Dear colleague,

The surface of your heated film answers a heat step as a half-space of film material would, corrected by a series of thermal images in the film–substrate interface. I derive that series here, put a bound on its truncation error, extract its late-time form and evaluate it for a polyimide-like film on silicon.

PREMISES AND CONVENTIONS

The film occupies 0 < x < d and the substrate fills x > d. Heat flows along x alone. Layer i (1 for film, 2 for substrate) has constant conductivity kᵢ and volumetric heat capacity Cᵢ, both positive. Its diffusivity is αᵢ = kᵢ/Cᵢ and its effusivity is

eᵢ = √(kᵢCᵢ) = kᵢ/√αᵢ.

Tᵢ(x,t) denotes the temperature rise, which is zero everywhere at t = 0. From then on a constant flux q per unit area enters at x = 0, with no loss from that surface. Temperature and heat flux are continuous at x = d, so the interface has no thermal resistance. The rise vanishes as x → ∞.

STEP 1. TRANSFORM THE HEAT EQUATION

Let Uᵢ(x,s) = ∫₀^∞ exp(−st) Tᵢ(x,t) dt with s > 0. Because the initial rise is zero, the heat equation ∂Tᵢ/∂t = αᵢ ∂²Tᵢ/∂x² becomes

d²Uᵢ/dx² = pᵢ² Uᵢ, with pᵢ = √(s/αᵢ).

In the film both exponentials are allowed. In the substrate the growing one is excluded by the condition at infinity:

U₁ = A exp(−p₁x) + B exp(p₁x),
U₂ = D exp(−p₂(x − d)).

The heat flux is −kᵢ dUᵢ/dx, and kᵢpᵢ = eᵢ√s. This is how the effusivities enter.

STEP 2. MATCH AT THE INTERFACE

Continuity of temperature and of flux at x = d gives

A exp(−p₁d) + B exp(p₁d) = D,
e₁[A exp(−p₁d) − B exp(p₁d)] = e₂D.

Insert D from the first line into the second and collect terms:

(e₁ − e₂) A exp(−p₁d) = (e₁ + e₂) B exp(p₁d).

Hence

B = G A exp(−2p₁d), with G = (e₁ − e₂)/(e₁ + e₂). (1)

G is the reflection coefficient for temperature. Since both effusivities are positive and finite, |G| < 1. A substrate of higher effusivity than the film makes G negative.

STEP 3. IMPOSE THE SURFACE FLUX

The transform of the constant flux is q/s. At x = 0, therefore,

e₁√s (A − B) = q/s.

With (1) this fixes A = q/{e₁ s^(3/2) [1 − G exp(−2p₁d)]}, and the film solution is

U₁(x,s) = [q/(e₁ s^(3/2))] × [exp(−p₁x) + G exp(−p₁(2d − x))] / [1 − G exp(−2p₁d)]. (2)

STEP 4. EXPAND IN REFLECTIONS

Because |G exp(−2p₁d)| < 1, the denominator expands as a geometric series. Multiplying it by the numerator and grouping equal powers of G gives

U₁(x,s) = [q/(e₁ s^(3/2))] × { exp(−p₁x) + Σ Gⁿ [exp(−p₁(2nd + x)) + exp(−p₁(2nd − x))] }, (3)

where Σ runs over n = 1, 2, 3, … here and below.

Each term has a source. In an infinite medium of film material, a plane source of strength Q per unit area sends Q/2 to each side, by symmetry. Its transformed rise at distance r is Q exp(−p₁r)/(2e₁s^(3/2)). Equation (3) is thus the field of a source 2q at x = 0 and of sources 2qGⁿ at x = −2nd and x = +2nd. For negative G the odd images are heat sinks.

STEP 5. INVERT ONE TERM

We need the function whose transform is exp(−a√s)/s^(3/2), for a ≥ 0. Take a > 0 first and consider

J = ∫₀^∞ exp(−st) exp(−a²/(4t))/√(πt) dt.

Put t = v² and complete the square:

J = (2/√π) exp(−a√s) ∫₀^∞ exp(−y²) dv, with y = √s v − a/(2v).

The substitution v → a/(2√s v) changes y into −y and gives the same integral with the additional weight a/(2√s v²). Averaging the two forms, and using dy = √s [1 + a/(2√s v²)] dv, we find

∫₀^∞ exp(−y²) dv = [1/(2√s)] ∫₋∞^∞ exp(−y²) dy = √π/(2√s).

So J = exp(−a√s)/√s. Now replace a by b and integrate over b from a to ∞. The integrands are positive, so the order of integration may be exchanged. On the time side,

∫ₐ^∞ exp(−b²/(4t))/√(πt) db = erfc(a/(2√t)),

and on the transform side we get exp(−a√s)/s. A second integration of the same kind gives the pair

2√t ierfc(a/(2√t)) ↔ exp(−a√s)/s^(3/2), (4)

where

ierfc(z) = ∫_z^∞ erfc(y) dy = exp(−z²)/√π − z erfc(z).

The last form follows by integrating by parts. Letting a → 0 extends (4) to a = 0, with ierfc(0) = 1/√π.

STEP 6. INVERT THE SERIES

At the surface, x = 0, the two exponentials in each bracket of (3) coincide:

U₁(0,s) = [q/(e₁ s^(3/2))] [1 + 2 Σ Gⁿ exp(−2np₁d)].

Term n has a = 2nd/√α₁, so a/(2√t) = nd/√(α₁t). The factor 2 in the path length has cancelled the 2 in the argument of (4). The surface rise ΔT(t) = T₁(0,t) is

ΔT(t) = (2q√t/e₁) [1/√π + 2 Σ Gⁿ ierfc(nd/√(α₁t))]. (5)

Inversion term by term is justified as follows. For z ≥ 0, ierfc lies between 0 and 1/√π, so the series is dominated by Σ|G|ⁿ/√π. It converges uniformly on every bounded time interval and its sum is continuous. The same domination allows the sum and the Laplace integral to be exchanged, so (5) has the required transform. By Lerch's theorem, two continuous functions with the same Laplace transform are equal.

The transient thermal impedance per unit area follows on dividing by the flux: Z(t) = ΔT(t)/q, with the area in the numerator of its unit.

STEP 7. BOUND THE TRUNCATION ERROR

Write z = d/√(α₁t). Since ierfc decreases with its argument, stopping after n = N leaves an error in ΔT of magnitude at most

(2q√t/e₁) × 2|G|^(N+1) ierfc((N+1)z)/(1 − |G|). (6)

This comes from replacing every omitted ierfc by the first omitted one and summing the geometric series.

STEP 8. FIND THE TWO LIMITS IN TIME

At early times z → ∞ and every image term vanishes. The domination used in Step 6 allows the limit to be taken inside the sum, so ΔT approaches 2q√(t/π)/e₁ in ratio. The surface then responds as a half-space of film material.

At late times z → 0. The second derivative of ierfc is (2/√π) exp(−z²), which lies between 0 and 2/√π. Taylor's formula with remainder therefore gives

ierfc(nz) = 1/√π − nz + ρₙ, with 0 ≤ ρₙ ≤ n²z²/√π.

Insert this into (5) and use two sums valid for |G| < 1:

1 + 2ΣGⁿ = (1 + G)/(1 − G) = e₁/e₂,
ΣnGⁿ = G/(1 − G)² = −(1 − e₁²/e₂²)/4.

The bracket in (5) becomes

e₁/(e₂√π) + (z/2)(1 − e₁²/e₂²) + 2ΣGⁿρₙ.

The last sum is at most a constant times z², because Σn²|G|ⁿ converges. Multiplied by √t, it falls as 1/√t. With e₁√α₁ = k₁ we obtain, as t → ∞,

ΔT(t) = 2q√(t/π)/e₂ + (qd/k₁)(1 − e₁²/e₂²) + a remainder that tends to zero. (7)

The first term is the response of the bare substrate. The second is the steady drop qd/k₁ across the film, reduced by the factor in brackets. The amount subtracted, (qd/k₁)(e₁²/e₂²) = qdC₁/e₂², is proportional to the film's heat capacity per unit area, dC₁: it arises because the film stores heat of its own.

NUMERICAL ILLUSTRATION

Take a film of thickness d = 20 µm on silicon, heated by q = 10 W/cm² for t = 10 ms. For the silicon conductivity I use the compiled value k₂ = 130 W/(m K) (Ioffe Institute). The other properties are assumed model parameters: k₁ = 0.2 W/(m K) and C₁ = 1.5 J/(cm³ K) for the polyimide-like film, and C₂ = 1.6 J/(cm³ K) for the substrate. The temperatures below belong to this model.

The effusivity ratio is e₁/e₂ = 0.0380, which gives G = −0.927. The film's diffusion time is d²/α₁ = 3 ms, and at the chosen time z = 0.548.

The contributions to ΔT in (5) are:

film half-space: 20.6 K
n = 1: −12.0 K
n = 2: 2.32 K
n = 3: −0.281 K
n = 4: 0.020 K

Summing through n = 6 gives

ΔT = 10.63 K,

and the error bound (6) for N = 6 is 4.2 × 10⁻⁶ K. The corresponding impedance is Z = 1.06 K cm²/W.

For comparison, the two leading terms of (7) are 0.782 K for the substrate and 9.99 K for the film. Their sum, 10.77 K, lies above the series result by 0.14 K. In this model, at this time, the film term is the larger part of the surface rise.

Series (5) is compared with the film half-space response and with the two leading terms of (7) as the heating time varies, for d = 20 µm, q = 10 W/cm² and the material properties above. The surface rise follows the half-space line at times well below the film's diffusion time d²/α₁ = 3 ms, and approaches the late-time form at times well above it.

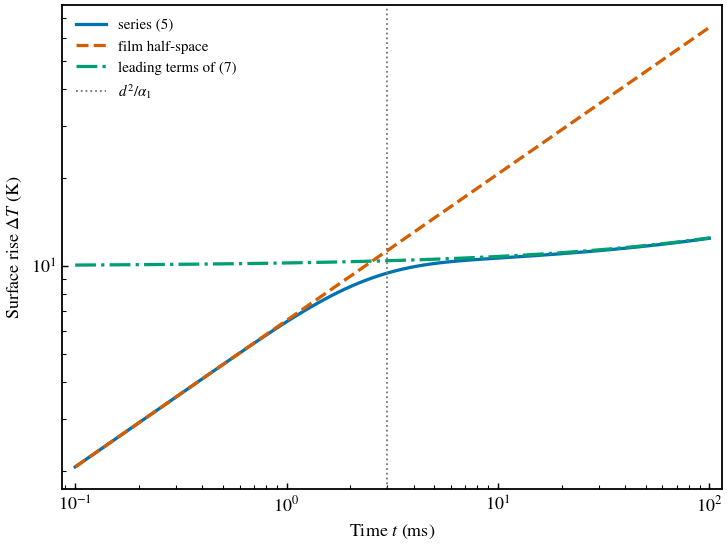

